\section*{Fast-neutral energy contamination from a drift before deceleration}

In deceleration mode an implanter transports ions at an energy $E_0$ and slows them to the implant energy $E_1$ ahead of the wafer. An ion that captures an electron from the residual gas before the deceleration stage can cross that stage as a neutral atom and keep the energy $E_0$. The dose delivered in this way is called fast-neutral energy contamination. We derive the fraction of the beam that is neutralised, the energy with which each part of the beam arrives, the resulting dose error, and the pressure that keeps this error within a given limit.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The coordinate $z$ runs along the beam. The last bend ahead of the deceleration stage ends at $z=0$, and neutral atoms formed upstream of this point miss the wafer. From $z=0$ to $z=L$ the beam crosses a straight, field-free drift; $L$ is the line-of-sight length. At $z=0$ every beam particle is a singly charged positive ion of kinetic energy $E_0$.

\item \textbf{Fields.} The electrostatic potential $\phi(z)$ is static and is zero in the drift. The deceleration stage begins at $z=L$ and raises the potential monotonically to $V_d$, with $0<eV_d<E_0$, where $e$ is the elementary charge. The wafer and the space in front of it are at $V_d$. The motion is nonrelativistic, the field of the beam's own charge is left out, and a neutral atom feels no force.

\item \textbf{Gas.} The drift contains one ideal gas of uniform temperature $T$, number density $n(z)$ and pressure $p(z)=n(z)k_BT$, where $k_B$ is Boltzmann's constant. The molecules are treated as stationary, randomly placed targets whose density the beam does not change. Collisions are counted in the drift; gas beyond $z=L$ is left out of the model.

\item \textbf{Collisions.} A beam particle X is either a singly charged ion or a neutral atom. Collisions with a gas molecule G convert one into the other by electron capture and by reionisation:
\begin{equation}
\mathrm{X^+ + G \to X + G^+}\quad(\sigma),
\qquad
\mathrm{X + G \to X^+ + G + e^-}\quad(\sigma_r).
\label{eq:reactions}
\end{equation}
The cross sections $\sigma$ and $\sigma_r$ are taken per molecule and at the energy $E_0$. Successive collisions are independent. A collision changes the charge of the beam particle and leaves its speed and direction unchanged.

\item \textbf{Transport and dose.} No particle is lost to the walls of the drift. An ion leaving the drift lands on the wafer with probability $t_1>0$, and a neutral atom with probability $t_0$. Both transmissions are independent of pressure. Every particle that lands counts towards the dose, which is averaged over the wafer area $A$. The dose monitor reads the charge that beam particles bring to the wafer, with no contribution from secondary electrons or slow gas ions.
\end{enumerate}

The results below hold under these five premises. We first set $\sigma_r=0$ and then restore reionisation.

\subsection*{Survival of an ion in the drift}

Consider a slab of gas of area $S$ and thickness $dz$, normal to the beam. It contains $nS\,dz$ molecules. By the definition of the cross section, each molecule presents an area $\sigma$ within which a passing ion captures an electron. The covered area is $n\sigma S\,dz$, apart from overlaps, which are of second order in $dz$. Dividing by $S$ gives the probability of capture in the slab, $n\sigma\,dz$.

Let $P(z)$ be the probability that a particle is still an ion at $z$. To be an ion at $z+dz$, it must reach $z$ as an ion and then cross the slab without capture. The two events are independent, so their probabilities multiply:
\begin{equation}
P(z+dz)=P(z)\,\bigl[1-n(z)\,\sigma\,dz\bigr].
\label{eq:slab}
\end{equation}
Subtracting $P(z)$, dividing by $dz$ and letting $dz\to0$ gives
\begin{equation}
\frac{dP}{dz}=-n(z)\,\sigma\,P,\qquad P(0)=1.
\label{eq:rate}
\end{equation}
The energy stays at $E_0$ throughout the drift, because there is no field and collisions do not change the speed. The cross section is therefore a constant in this equation. Dividing by $P$ and integrating from $0$ to $L$ yields
\begin{equation}
\ln P(L)=-\sigma N,\qquad N=\int_0^L n(z)\,dz.
\label{eq:column}
\end{equation}
The column density $N$ is the number of molecules per unit area along the line of sight. We call the dimensionless product $\tau=\sigma N$ the capture thickness. Every particle that is no longer an ion is a neutral atom, so the neutral fraction at the end of the drift is
\begin{equation}
f=1-P(L)=1-e^{-\tau}.
\label{eq:f}
\end{equation}
For a uniform gas $N=nL$, and the ideal gas law turns this into
\begin{equation}
f=1-\exp(-n\sigma L),\qquad \tau=n\sigma L=\frac{p\,\sigma L}{k_BT}.
\label{eq:uniform}
\end{equation}
If the pressure varies along the drift, inserting $n(z)=p(z)/(k_BT)$ in Eq.~\eqref{eq:column} gives
\begin{equation}
\tau=\frac{\bar p\,\sigma L}{k_BT},\qquad \bar p=\frac{1}{L}\int_0^L p(z)\,dz.
\label{eq:mean}
\end{equation}
The pressure that matters is thus the mean along the line of sight. From here on $p$ stands for this mean.

\subsection*{The thin-gas limit}

To obtain the linear form together with its error, write Eq.~\eqref{eq:f} as an integral:
\begin{equation}
f=\int_0^\tau e^{-s}\,ds.
\label{eq:fint}
\end{equation}
For $s\ge0$ the integrand does not exceed 1. It is also convex, so it does not fall below its tangent at $s=0$, which is $1-s$. Integrating $1-s\le e^{-s}\le1$ from $0$ to $\tau$ gives
\begin{equation}
\tau-\frac{\tau^2}{2}\le f\le\tau.
\label{eq:bounds}
\end{equation}
The gas is called thin when $\tau\ll1$, and then
\begin{equation}
f\simeq\tau=\frac{p\,\sigma L}{k_BT}.
\label{eq:thin}
\end{equation}
By Eq.~\eqref{eq:bounds}, this linear form overestimates $f$ by at most a fraction $\tau/2$ of its own value. Pressure and length enter as a product, so halving the line-of-sight length has the same effect as halving the pressure.

\subsection*{Reionisation in the drift}

Now let $\sigma_r>0$, and call the neutral fraction $f_r$. In a slab $dz$ the ions, which make up the fraction $1-f_r$, are neutralised with probability $n\sigma\,dz$. By the same slab argument, the neutrals are reionised with probability $n\sigma_r\,dz$. Gain minus loss gives
\begin{equation}
\frac{df_r}{dz}=n\sigma\,(1-f_r)-n\sigma_r f_r,\qquad f_r(0)=0.
\label{eq:balance}
\end{equation}
Introduce the column density crossed so far, $u=\int_0^z n(z')\,dz'$, so that $du=n\,dz$, and write $\sigma_t=\sigma+\sigma_r$. The balance becomes $df_r/du+\sigma_t f_r=\sigma$. Multiplying by the integrating factor $e^{\sigma_t u}$ makes the left side a derivative:
\begin{equation}
\frac{d}{du}\bigl(f_r\,e^{\sigma_t u}\bigr)=\sigma\,e^{\sigma_t u}.
\label{eq:factor}
\end{equation}
Integration from $u=0$ to $u=N$ gives $f_r\,e^{\sigma_t N}=(\sigma/\sigma_t)(e^{\sigma_t N}-1)$. With $\tau_r=\sigma_r N$, the neutral fraction at the end of the drift is
\begin{equation}
f_r=\frac{\sigma}{\sigma+\sigma_r}\Bigl[1-e^{-(\tau+\tau_r)}\Bigr].
\label{eq:fr}
\end{equation}
For $\sigma_r=0$ this returns Eq.~\eqref{eq:f}. For large $N$ it tends to $\sigma/(\sigma+\sigma_r)$, the value at which gain and loss in Eq.~\eqref{eq:balance} cancel.

To compare the two fractions, note that $f=\sigma\int_0^N e^{-\sigma u}\,du$ and $f_r=\sigma\int_0^N e^{-\sigma_t u}\,du$. Their difference is
\begin{equation}
f-f_r=\sigma\int_0^N e^{-\sigma u}\bigl(1-e^{-\sigma_r u}\bigr)\,du.
\label{eq:difference}
\end{equation}
The first factor in the integrand lies between 0 and 1. The second lies between 0 and $\sigma_r u$, by the tangent inequality used above. Since $\sigma\int_0^N\sigma_r u\,du=\tau\tau_r/2$, it follows that
\begin{equation}
0\le f-f_r\le\frac{\tau\,\tau_r}{2}.
\label{eq:rbound}
\end{equation}
Equation~\eqref{eq:f} is therefore an upper bound on the neutral fraction, and the correction for reionisation is of second order in the pressure. The linear form \eqref{eq:thin} holds with reionisation when both $\tau\ll1$ and $\tau_r\ll1$.

\subsection*{Energy at the wafer}

A particle of mass $M$, speed $v$ and charge $q$ obeys Newton's law, $M\,dv/dt=-q\,d\phi/dz$. Its kinetic energy $E=Mv^2/2$ changes along the path at the rate $dE/dz=Mv\,dv/dz=M\,dv/dt$, so that $dE/dz=-q\,d\phi/dz$. By premise 4 the energy is continuous when the charge changes. Integrating up to the wafer position $z_w$ gives, for any charge history $q(z)$, the arrival energy
\begin{equation}
E_w=E_0-\int_0^{z_w}q(z)\,\frac{d\phi}{dz}\,dz.
\label{eq:work}
\end{equation}
The integrand vanishes wherever the potential is constant, so the arrival energy is set by the charge carried through the deceleration stage. In the model this is the charge at $z=L$, and the integral equals $qV_d$:
\begin{equation}
E_w=
\begin{cases}
E_1=E_0-eV_d & \text{for an ion } (q=e),\\
E_0 & \text{for a neutral atom } (q=0).
\end{cases}
\label{eq:energies}
\end{equation}

Three consequences follow. First, a particle that is an ion at $z=L$ leaves the stage with the intended energy $E_1$, even if it crossed part of the drift as a neutral atom. This is why the contaminating fraction is $f_r$, the fraction that is neutral at $z=L$.

Second, Eq.~\eqref{eq:work} shows that a change of charge in the field-free space behind the stage would leave the energy unchanged. Reionisation there would turn a fast atom into an ion that still has the energy $E_0$.

Third, neither $f$ nor $f_r$ contains $V_d$. At fixed $E_0$, a stronger deceleration leaves the neutral fraction unchanged and raises the ratio $E_0/E_1$ of the contaminant energy to the intended energy.

\subsection*{Dose error and pressure limit}

Let $K$ particles enter the drift during an implant. Of these, $K(1-f_r)$ leave it as ions and $Kf_r$ as neutral atoms. Applying the transmissions of premise 5 gives the dose $D_1$ at energy $E_1$ and the dose $D_0$ at energy $E_0$:
\begin{equation}
D_1=\frac{K\,t_1\,(1-f_r)}{A},\qquad D_0=\frac{K\,t_0\,f_r}{A}.
\label{eq:doses}
\end{equation}
The neutrals bring no charge, so the monitor collects $Q=eAD_1$ and reports the dose $Q/(eA)=D_1$. We define the contamination $C$ as the fast-neutral dose divided by this reported dose:
\begin{equation}
C=\frac{D_0}{D_1}=g\,\frac{f_r}{1-f_r},\qquad g=\frac{t_0}{t_1}.
\label{eq:C}
\end{equation}
The total dose is $D_0+D_1=(1+C)D_1$. The same number $C$ thus measures the energy contamination and the relative overdose, and the share of the total dose that arrives at $E_0$ is $C/(1+C)$.

Without reionisation, $f_r=1-e^{-\tau}$ and $1-f_r=e^{-\tau}$. Equation~\eqref{eq:C} then becomes
\begin{equation}
C=g\,\bigl(e^{\tau}-1\bigr)\simeq g\,\frac{p\,\sigma L}{k_BT},
\label{eq:Cthin}
\end{equation}
where the last form requires $\tau\ll1$. The function $x/(1-x)$ increases for $0\le x<1$, and $f_r\le f$, so $g(e^\tau-1)$ is an upper bound on $C$ when reionisation is present.

The beamline geometry enters through $g$. If a bend after the drift steers the ions to the wafer while the straight paths of the neutrals miss it, then $t_0=0$ and the drift contributes no contamination. If the neutrals are transmitted better than the ions, then $g>1$ and the contamination exceeds the neutral fraction.

For $g>0$, suppose that a process requires $C\le C_{\max}$. The condition $g(e^\tau-1)\le C_{\max}$ is equivalent to $\tau\le\ln(1+C_{\max}/g)$. Inserting Eq.~\eqref{eq:mean} and solving for the pressure gives
\begin{equation}
p\le p_{\max}=\frac{k_BT}{\sigma L}\,\ln\!\left(1+\frac{C_{\max}}{g}\right).
\label{eq:pmax}
\end{equation}
This condition is necessary and sufficient for $\sigma_r=0$, and it is sufficient for any $\sigma_r$.

\subsection*{Numerical illustration: As$^+$ in nitrogen}

An As$^+$ beam is decelerated from $E_0=10$~keV to $E_1=2$~keV, which by Eq.~\eqref{eq:energies} takes $V_d=8.0$~kV. The drift has the length $L=0.5$~m and contains N$_2$ at $p=2$~mPa and $T=300$~K. The monitor reports the dose $D_1=1.0 \times 10^{15}$~cm$^{-2}$.

We assume the cross sections $\sigma=1.0 \times 10^{-15}$~cm$^2$ and $\sigma_r=2.0 \times 10^{-16}$~cm$^2$, and we assume the transmissions $t_0=0.4$ and $t_1=0.8$, so that $g=0.50$. These are model parameters, and the results that rest on them belong to the model.

The gas density is $n=p/(k_BT)=4.83 \times 10^{11}$~cm$^{-3}$, and the column density is $N=nL=2.41 \times 10^{13}$~cm$^{-2}$. The two thicknesses are $\tau=0.02414$ and $\tau_r=0.00483$. The three expressions for the neutral fraction give:

\begin{center}
\begin{tabular}{lc}
\hline
Expression & Neutral fraction (\%)\\
\hline
Thin gas, Eq.~\eqref{eq:thin} & $2.414$\\
Capture without reionisation, Eq.~\eqref{eq:f} & $2.385$\\
Capture with reionisation, Eq.~\eqref{eq:fr} & $2.380$\\
\hline
\end{tabular}
\end{center}

The thin-gas value exceeds $f$ by $1.20\,\%$ of its own value, within the bound $\tau/2=1.21\,\%$. Reionisation lowers the fraction by $0.00573$ percentage points, within the bound of $0.00583$ percentage points from Eq.~\eqref{eq:rbound}.

Equation~\eqref{eq:C} gives the contamination $C=1.22\,\%$. In addition to the reported dose at $2$~keV, the wafer therefore receives $D_0=1.22 \times 10^{13}$~cm$^{-2}$ of arsenic at $10$~keV, which is $5$ times the intended energy. For a required limit $C_{\max}=0.1\,\%$, Eq.~\eqref{eq:pmax} gives $p_{\max}=0.166$~mPa. The model beamline meets this limit if its mean pressure, or more generally the product $pL$, is reduced by a factor of $12.1$.

A single line of unit slope, which crosses $C_{\max}$ at $p_{\max}$, is shared at low pressure by the three curves of $C$ against $p$: the result with reionisation, the upper bound $g(e^\tau-1)$ and the thin-gas form $g\tau$, drawn on logarithmic axes for $L=0.5$~m, $T=300$~K, $g=0.50$ and the assumed cross sections. The curves separate only as $\tau$ approaches 1, which it reaches at $p=83$~mPa. The contamination there is far above the limit, so the thin-gas form is enough to set the allowed pressure in this beamline.

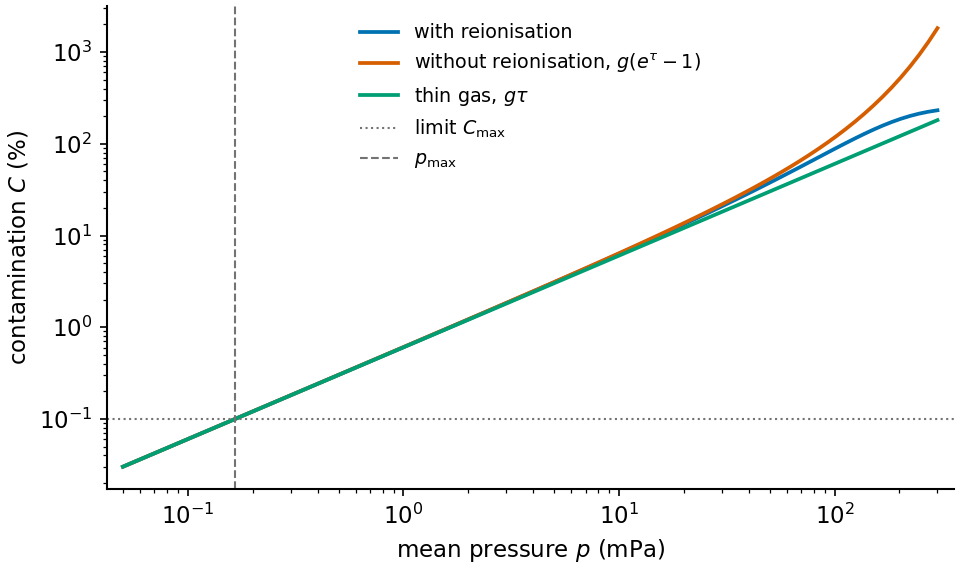

